Reaction entropy and best enthalpy from two transport fluxes

Model and conventions

A solid A is carried through the gas phase by A(s) + B(g) = C(g). Write h = ΔH/(RT) and s = ΔS/R, with T the mean temperature of the tube. The premises are:

• A is pure, the gases are ideal, and p_B + p_C = P is the same everywhere.
• Equilibrium holds at both ends, and no reaction takes place between them.
• B and C counter-diffuse mole for mole over the length L with diffusion coefficient D. Thermal diffusion is left out.
• The temperature difference ΔT = T_hot − T_cold enters to first order.

The flux J of A is counted positive from hot to cold.

The forward problem

The equilibrium constant is K = p_C/p_B = exp(s − h), so the mole fraction of C is y = K/(1 + K). The van 't Hoff equation, d ln K/dT = ΔH/(RT²) = h/T, gives

dy/dT = y(1 − y) h/T, with y(1 − y) = 1/[4 cosh²((h − s)/2)].

Diffusion gives J = (PD/RTL)(y_hot − y_cold). Hence

J = J₀ h / [4 cosh²((h − s)/2)], J₀ = PDΔT/(RT²L). (1)

An endothermic reaction (h > 0) moves A from hot to cold, an exothermic one from cold to hot.

The most favourable enthalpy

At fixed s and J₀, the logarithm of |J| has the slope

e = ∂ ln|J|/∂h = 1/h − tanh((h − s)/2). (2)

Its own derivative, −1/h² − 1/[2 cosh²((h − s)/2)], is negative. On the side h > 0, e falls from +∞ to −1; on the side h < 0, it falls from +1 to −∞. Each side therefore has one maximum of |J|, where

h tanh((h − s)/2) = 1. (3)

For s = 0 the two maxima are equally high and lie at ΔH = ±1.54 RT, which is ±12.8 kJ/mol at 1000 K. For s > 0 the endothermic one is higher, because cosh((h − s)/2) < cosh((h + s)/2) for every h > 0.

The data

The following values are made up for this exercise and rounded as data are. Two model wiring metals are transported by the same process gas in separate runs. The two reactions are taken to share one ΔS and one D, both unknown.

Conditions: T = 1000 K, ΔT = 20 K, P = 1 atm, L = 10 cm.
Metal 1: ΔH₁ = +13.0 kJ/mol, |J₁| = 6.0 × 10⁻⁵ mol/(m² s), hot to cold.
Metal 2: ΔH₂ = −13.0 kJ/mol, |J₂| = 4.8 × 10⁻⁵ mol/(m² s), cold to hot.

The standard uncertainties are 2 % for each flux (rounding included), 0.2 kJ/mol for each enthalpy and 0.5 K for ΔT, which is common to both runs. These errors are independent. T, P and L are taken as exact.

Task: find ΔS and D, then the most favourable ΔH for this ΔS.

Step 1: entropy from the flux ratio

Let x = |ΔH₁|/(RT) = 1.56, so that h₁ = x and h₂ = −x. In the ratio r = |J₁|/|J₂| the factors J₀ and x cancel:

√r = cosh((x + s)/2)/cosh((x − s)/2) = (1 + p)/(1 − p), p = tanh(x/2) tanh(s/2).

Since artanh p = ½ ln[(1 + p)/(1 − p)] = ¼ ln r,

tanh(s/2) = tanh(¼ ln r)/tanh(x/2). (4)

With r = 1.25 this gives s = 0.171 and ΔS = 1.42 J/(mol K).

Step 2: diffusion coefficient from one flux

Equation (1) for metal 1 now gives J₀ = 4|J₁| cosh²((x − s)/2)/x = 2.41 × 10⁻⁴ mol/(m² s). Then

D = J₀RT²L/(PΔT) = 0.988 cm²/s.

As a check, put ΔS and D back into the model and compute y at the two end temperatures from K itself, without the first-order step in ΔT. The fluxes come out as 6.00 × 10⁻⁵ and 4.80 × 10⁻⁵ mol/(m² s) in magnitude.

Step 3: how the errors carry through

Let τᵢ = tanh((hᵢ − s)/2), and let eᵢ be the slope (2) for reaction i. To first order, equation (1) gives for each run

δ ln|Jᵢ| = δ ln J₀ + eᵢ δhᵢ + τᵢ δs.

Subtracting the two lines removes J₀:

δs = [δ ln|J₁| − δ ln|J₂| − e₁ δh₁ + e₂ δh₂]/(τ₁ − τ₂). (5)

Eliminating δs instead, and using δ ln D = δ ln J₀ − δ ln ΔT, gives

δ ln D = [−τ₂(δ ln|J₁| − e₁ δh₁) + τ₁(δ ln|J₂| − e₂ δh₂)]/(τ₁ − τ₂) − δ ln ΔT. (6)

Here τ₁ = 0.602, τ₂ = −0.700, e₁ = 0.0376 and e₂ = 0.0604. An error in ΔT passes in full to D and leaves s untouched, because it cancels in r.

Contributions to the standard uncertainty of ΔS, in J/(mol K):
• both fluxes together: 0.18
• both enthalpies together: 0.011

Contributions to the relative standard uncertainty of D, in %:
• both fluxes together: 1.4
• both enthalpies together: 0.083
• ΔT: 2.5

Independent contributions add in squares:

ΔS = 1.42 ± 0.18 J/(mol K)
D = 0.99 ± 0.03 cm²/s

The entropy is small, yet it lies more than five standard uncertainties above zero.

To test the linear step, raise |J₁| by 2 % and repeat the inversion with equation (4). ΔS moves by 0.127 J/(mol K), while equation (5) predicts 0.128 J/(mol K).

Step 4: the most favourable enthalpy and its error

Equation (3) with the inferred s has the roots h = 1.62 and h = −1.48. For the error, solve (3) for s:

s = h − 2 artanh(1/h), ds/dh = (h² + 1)/(h² − 1).

Because |tanh| < 1, both roots have |h| > 1. Therefore

δh = δs (h² − 1)/(h² + 1), (7)

and the error of the optimum is smaller than that of s. In enthalpies:

Endothermic optimum: 13.44 ± 0.08 kJ/mol
Exothermic optimum: -12.28 ± 0.07 kJ/mol

Since s > 0, the endothermic optimum gives the largest flux. At an optimum 1/cosh²((h − s)/2) = 1 − 1/h², so equation (1) becomes |J| = J₀(h² − 1)/(4|h|). Metal 1 reaches 99.9 % of the endothermic maximum and metal 2 reaches 99.7 % of the exothermic one.

At equal |ΔH|, an endothermic reaction carries a larger flux than an exothermic one, as the plot of equation (1) shows for the inferred ΔS = 1.42 J/(mol K), with T = 1000 K and J₀ = 2.41 × 10⁻⁴ mol/(m² s) held fixed. For ΔS = 0 and the same J₀ the two directions share a single curve, whose maximum lies between the other two. Both metals sit close to the broad maxima of their own curves.

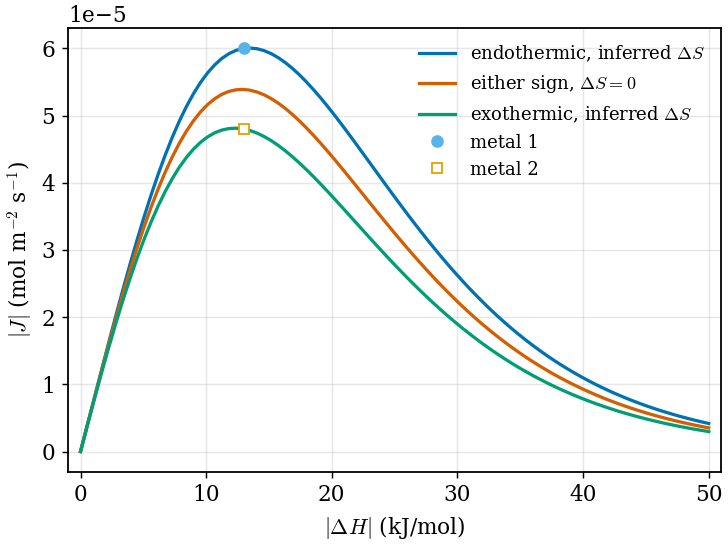

Enthalpy errors near the optima

The condition for the largest flux is e = 0. By equation (5), an enthalpy error then drops out of s to first order. Take instead a pair at ±30 kJ/mol with the same s and the same enthalpy uncertainties. The enthalpies would contribute 0.10 J/(mol K) to the uncertainty of ΔS, against 0.011 J/(mol K) for the pair used here. Reactions near the optima thus give the largest fluxes and also protect the inferred entropy from errors in ΔH.